# Dynamic widening of Schmitt-trigger hysteresis under a ramp

**Result.** Near a switching threshold $V_H$ let the internal state obey $\dot x=a(V_{in}-V_H)+bx^2$ with $a,b>0$. For an input ramp of rate $r$ the jump comes a time $t_d=s_1/(abr)^{1/3}$ after the static threshold is crossed, and the apparent threshold moves by
$$\Delta V=r\,t_d=\frac{s_1\,r^{2/3}}{(ab)^{1/3}},$$
where $-s_1$ is the zero of the Airy function Ai nearest the origin, $s_1=$ 2.3381. The hysteresis loop widens by one such shift at each edge.

## 1. Premises and conventions

- The trigger is a non-inverting model circuit with supply $V_{DD}$. Input and output are measured from mid-rail: $u=V_{in}-V_{DD}/2$, $y=V_{out}-V_{DD}/2$. Let $A=V_{DD}/2$.
- One internal delay $\tau$ governs the output. A fraction $\beta$ of the output is fed back to the input of a saturating stage of input width $w$:
$$\dot y=F(y,u)=\frac1\tau\left[-y+A\tanh\frac{u+\beta y}{w}\right].\tag{1}$$
- The loop gain at mid-rail is $g=\beta A/w$, with $g>1$. Define $m=\sqrt{1-1/g}$, so $0<m<1$.
- The rising ramp is $u=u_H+rt$, $r>0$. Thus $t=0$ is the instant at which the input crosses the static upper threshold $u_H$.
- Dots are time derivatives. Noise is absent.

## 2. Static thresholds

Set $\dot y=0$ in (1) and solve for the input:
$$u(y)=w\,\mathrm{artanh}\frac yA-\beta y .\tag{2}$$
Its slope is
$$\frac{du}{dy}=\frac{w}{A(1-y^2/A^2)}-\beta .$$
This vanishes when $1-y^2/A^2=w/(\beta A)=1/g$, that is, at $y=\pm mA$.

**Stability.** At an equilibrium the tanh in (1) equals $y/A$, and its derivative with respect to its argument is $1-y^2/A^2$. Hence
$$\frac{\partial F}{\partial y}=\frac1\tau\left[-1+g\left(1-\frac{y^2}{A^2}\right)\right].$$
It is negative for $|y|>mA$ and positive for $|y|<mA$. The two outer branches are stable and the middle one is unstable.

**Upper threshold.** On the lower branch $y$ runs from $-A$ to $-mA$, while $u$ rises from $-\infty$ to its value at the fold $y_*=-mA$. Inserting $y_*$ in (2) and using $\beta A=gw$ gives
$$u_H=w\,(gm-\mathrm{artanh}\,m).\tag{3}$$
To see that $u_H>0$, write $g=1/(1-m^2)$. The bracket is zero at $m=0$, and its derivative is
$$\frac{1+m^2}{(1-m^2)^2}-\frac1{1-m^2}=\frac{2m^2}{(1-m^2)^2}>0 .$$

**Lower threshold.** Equation (1) is unchanged under $(u,y)\to(-u,-y)$. The other fold is therefore at $y=mA$, $u=-u_H$. The static hysteresis width is $2u_H$.

## 3. Local equation at the upper fold

Let $x=y-y_*$ and $v=u-u_H=V_{in}-V_H$, with $V_H=V_{DD}/2+u_H$. Use the scaled variables
$$q=\frac{\beta x}{w},\qquad e=\frac vw .$$
At the fold the argument of the tanh is $-\mathrm{artanh}\,m$. Multiplying (1) by $\tau\beta/w$ gives, without approximation,
$$\tau\dot q=gm-q+g\tanh(-\mathrm{artanh}\,m+e+q).\tag{4}$$
With $T=\tanh$, the derivatives are $T'=1-T^2$ and $T''=-2T(1-T^2)$. At the fold $T=-m$ and $1-T^2=1/g$, so
$$T'=\frac1g,\qquad \frac{T''}{2}=\frac mg .$$
Insert the expansion in (4). The constants cancel, and so do the terms linear in $q$:
$$\tau\dot q=e+m(e+q)^2+R_3,\qquad R_3=O\big((e+q)^3\big).\tag{5}$$
Keep $e$ and $mq^2$; Section 4 justifies the selection. Returning to $x$ and $v$,
$$\dot x=a\,v+b\,x^2,\qquad a=\frac1{\beta\tau},\qquad b=\frac{\beta m}{w\tau}.\tag{6}$$
The explicit factors of $\beta$ cancel in the product, which depends on $\beta$ through $m$:
$$ab=\frac{m}{w\tau^2}.\tag{7}$$

**Meaning of (6).** For $v<0$ there are two equilibria, $x=\pm\sqrt{-av/b}$. The slope of the right side is $2bx$, so the negative one is stable. They merge at $v=0$, and for $v>0$ there is none.

## 4. Ramp and scaling

With $v=rt$, (6) becomes
$$\dot x=art+bx^2 .\tag{8}$$
Choose a rate $k$ and scaled variables
$$k=(abr)^{1/3},\qquad s=kt,\qquad x=\frac kb X .$$
The left side of (8) is $(k^2/b)\,dX/ds$. The right side is $ars/k+(k^2/b)X^2$. Divide by $k^2/b$ and use $abr/k^3=1$:
$$\frac{dX}{ds}=s+X^2 .\tag{9}$$
No parameter is left.

**Why the other terms drop out.** Define the dimensionless number
$$\varepsilon=k\tau=\left(\frac{m\,r\tau}{w}\right)^{1/3}.$$
Then $q=\varepsilon X/m$ and $e=\varepsilon^2s/m$. Equation (5), multiplied by $m/\varepsilon^2$, reads
$$\frac{dX}{ds}=s+(X+\varepsilon s)^2+O(\varepsilon)\tag{10}$$
for bounded $s$ and $X$, because $R_3=O(\varepsilon^3)$. As $\varepsilon\to0$ this becomes (9).

## 5. Linearisation

Equation (9) is a Riccati equation. Put $X=-\varphi'/\varphi$, with primes for $d/ds$. Then
$$X'=-\frac{\varphi''}{\varphi}+\frac{\varphi'^2}{\varphi^2}=-\frac{\varphi''}{\varphi}+X^2 .$$
Comparison with (9) gives
$$\varphi''+s\,\varphi=0 .\tag{11}$$
With $z=-s$ this is the Airy equation $d^2\varphi/dz^2=z\varphi$. Its general solution is
$$\varphi=c_1\,\mathrm{Ai}(-s)+c_2\,\mathrm{Bi}(-s).$$

**Selection by the past.** The ramp comes from far below threshold with the state on the stable branch. In scaled form this requires $X/\sqrt{-s}\to-1$ as $s\to-\infty$. For $z\to+\infty$ the Airy functions satisfy
$$\frac{\mathrm{Ai}'(z)}{\mathrm{Ai}(z)}\sim-\sqrt z,\qquad \frac{\mathrm{Bi}'(z)}{\mathrm{Bi}(z)}\sim+\sqrt z ,$$
while Ai decays and Bi grows. If $c_2\neq0$, Bi dominates and $X\sim+\sqrt{-s}$, the unstable branch. Hence $c_2=0$. Since $\varphi'=-c_1\mathrm{Ai}'(-s)$,
$$X(s)=\frac{\mathrm{Ai}'(-s)}{\mathrm{Ai}(-s)},\qquad x(t)=\frac kb\,\frac{\mathrm{Ai}'(-kt)}{\mathrm{Ai}(-kt)} .\tag{12}$$

## 6. Jump time and threshold shift

All real zeros of Ai are negative. Let $-s_1$ be the one nearest the origin. For $s<s_1$ the denominator in (12) is positive and $X$ is finite.

At $s_1$ the zero is simple: if Ai and Ai′ vanished together, the solution of the linear second-order equation would vanish identically. Ai is positive just to the right of $-s_1$, so $\mathrm{Ai}'(-s_1)>0$. Therefore $X\to+\infty$ as $s\to s_1$ from below.

This pole defines the jump in the local model. From $kt_d=s_1$,
$$t_d=\frac{s_1}{(abr)^{1/3}},\qquad \Delta V=r\,t_d=\frac{s_1r^{2/3}}{(ab)^{1/3}} .\tag{13}$$
With (7) the circuit form is
$$t_d=\frac{s_1\tau}{\varepsilon},\qquad \Delta V=s_1\left[\frac{w\,(r\tau)^2}{m}\right]^{1/3}.\tag{14}$$
Consequences:

- An eightfold ramp rate halves the delay and makes the shift four times as large.
- At fixed $r$, $w$ and $m$, an eightfold internal delay $\tau$ makes the shift four times as large.

**State at the fold value.** At $s=0$, $X=\mathrm{Ai}'(0)/\mathrm{Ai}(0)<0$. For $s>0$, (9) gives $X'>0$. So $X$ passes zero once before the pole, at $s=s_1'$, where $-s_1'$ is the zero of Ai′ nearest the origin. The output reaches $y_*$ at $t=s_1'/k$, after the input has crossed the static threshold.

## 7. Finite output level

A jump may instead be read at a finite level $x=L>0$. For $t>0$, (8) gives $\dot x\ge bx^2$. Separating variables, the time left from $L$ to the pole obeys
$$t_d-t_L\le\int_L^\infty\frac{dx}{bx^2}=\frac1{bL}.\tag{15}$$
Mid-rail is $L=mA$. There $bL=\beta m^2A/(w\tau)=gm^2/\tau=(g-1)/\tau$. In the local model the mid-rail crossing thus precedes the pole by at most $\tau/(g-1)$, whatever the ramp rate.

## 8. Finite start

Let the ramp start at $s=-z_0$ with the state at the local equilibrium $X=-\sqrt{z_0}$. Take $\varphi=\mathrm{Ai}(-s)+c\,\mathrm{Bi}(-s)$. The starting condition gives
$$c=-\frac{\mathrm{Ai}'(z_0)+\sqrt{z_0}\,\mathrm{Ai}(z_0)}{\mathrm{Bi}'(z_0)+\sqrt{z_0}\,\mathrm{Bi}(z_0)} .\tag{16}$$
No jump occurs before $s=0$: wherever $X=0$ and $s<0$, (9) gives $X'=s<0$, so $X$ cannot cross zero upward. It cannot run to $-\infty$ either, since $X'\ge-z_0$.

The jump is at the first positive root $s_p$ of $\mathrm{Ai}(-s)+c\,\mathrm{Bi}(-s)=0$. As $z_0\to\infty$, $c\to0$. The zero $s_1$ is simple, so $s_p\to s_1$.

## 9. Slow-ramp limit of the full circuit

The local model has a pole; the output of (1) stays finite. The two jump times still agree to leading order as $\varepsilon\to0$.

1. Start the full circuit at fixed $s=-z_0$ on its lower static branch. By (10) the starting value tends to $X=-\sqrt{z_0}$.
2. Take any $\delta$ with $0<\delta<s_p$. On $[-z_0,s_p-\delta]$ the solution of (9) is bounded. By continuous dependence of solutions on the equation and the starting value, the full solution converges to it there. So $x=O(\varepsilon)$ on this interval, and mid-rail, at $x=mA$, is not yet reached.
3. At $s_p-\delta$ let the limiting solution have the value $M$, with $\delta$ small enough that $M>0$. From here on $u>u_H$. Since $F$ increases with $u$, $F(y,u)\ge F(y,u_H)$.
4. At $u=u_H$ the equilibria are the fold $y_*$ and a point on the upper branch, where $y>0$. Hence $F(y,u_H)>0$ for $y_*<y\le0$. The ratio $F(y,u_H)/(y-y_*)^2$ tends to $b$ at $y_*$, so it has a positive minimum $C$ on $[y_*,0]$.
5. Then $\dot x\ge Cx^2$ up to mid-rail. The time left is at most $1/(Cx)$, with $x$ the value at $s_p-\delta$. As $\varepsilon\to0$ the bound, in units of $1/k$, tends to $b/(CM)$.
6. Let $\delta\to0$. Then $M\to\infty$, and the scaled mid-rail time of the full circuit tends to $s_p$. Letting $z_0\to\infty$ afterwards gives $s_1$.

Formulas (13) and (14) are therefore the leading terms for slow ramps, with the limits taken in this order.

## 10. Both edges

Let the input fall at rate $r_f>0$. By the symmetry $(u,y)\to(-u,-y)$ the lower fold has the same $a$ and $b$ in reflected variables. The downward jump occurs at $u=-u_H-\Delta V(r_f)$. The dynamic width is
$$W=2u_H+\frac{s_1}{(ab)^{1/3}}\left(r^{2/3}+r_f^{2/3}\right).\tag{17}$$
For equal rates the widening is $2\Delta V$.

## 11. Numerical illustration

A model trigger runs at $V_{DD}=$ 0.3 V with internal delay $\tau=$ 1 µs. The input is a triangle wave with slopes of magnitude 100 V/s, so a full-supply sweep takes 3 ms. Assumed model parameters are the input width $w=$ 60 mV and the feedback fraction $\beta=$ 0.8.

**Static quantities.** The loop gain is $g=$ 2.00 and $m=$ 0.7071. By (3), $u_H=$ 31.97 mV. The static upper threshold is $V_H=$ 182.0 mV, and the static width is 63.94 mV.

**Local coefficients.** By (6), $a=$ 1.25 × 10⁶ s⁻¹ and $b=$ 9.43 × 10⁶ V⁻¹ s⁻¹. The expansion parameter is $\varepsilon=$ 0.106.

**Timeline in the local model**, from the crossing of the static threshold:

| Event | Time (µs) |
|---|---|
| Output reaches its fold value $y_*$ | 9.65 |
| Output reaches mid-rail | 21.1 |
| Pole, $t_d$ | 22.1 |

Mid-rail precedes the pole by 0.992 µs, within the bound $\tau/(g-1)=$ 1 µs.

**Threshold and width.** The shift is $\Delta V=$ 2.21 mV. The upward jump is at $V_{in}=$ 184.2 mV. The loop widens from 63.94 mV to 68.37 mV, an increase of 6.92 %.

Both ramp curves lie above the quasi-static path and level off towards their shifts $\Delta V$, which is four times as large at 100 V/s as at 12.5 V/s. Plotted is the input at which the local solution (12) reaches each output level $x$, with $w=$ 60 mV, $\tau=$ 1 µs and $\beta=$ 0.8 held fixed. The quasi-static path follows the stable branch up to the fold and then jumps at $V_{in}=V_H$.

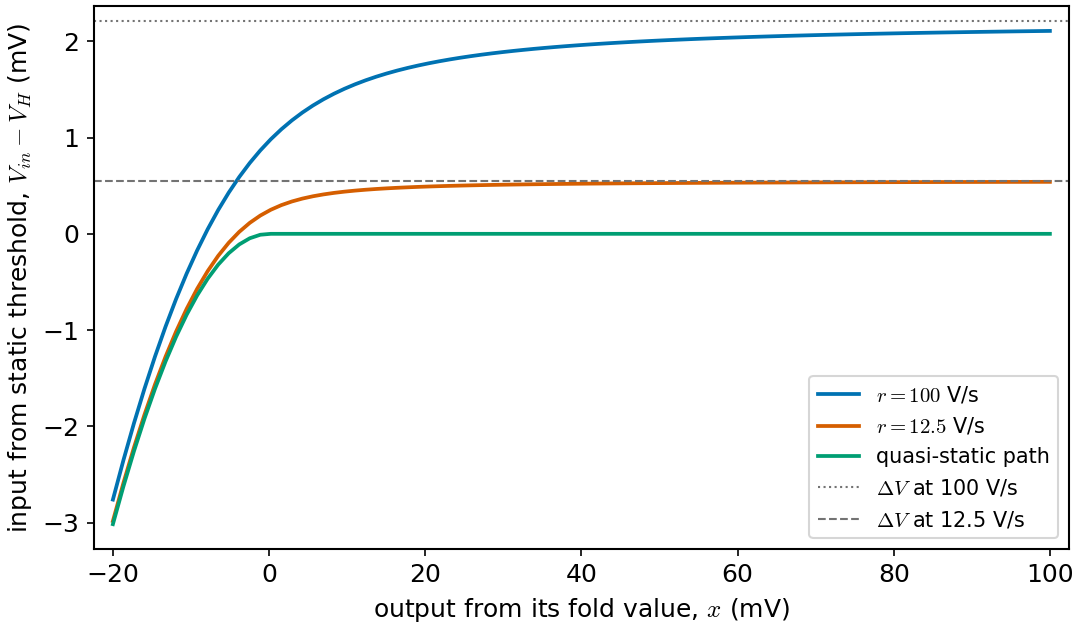

**Finite start.** For $z_0=$ 2 the ramp starts 1.89 mV below the static threshold. The pole is then at $s_p=$ 2.3378 instead of $s_1=$ 2.3381, and the shift is 2.2133 mV instead of 2.2135 mV.

These voltages and times are leading-order results of the model with the assumed $w$ and $\beta$.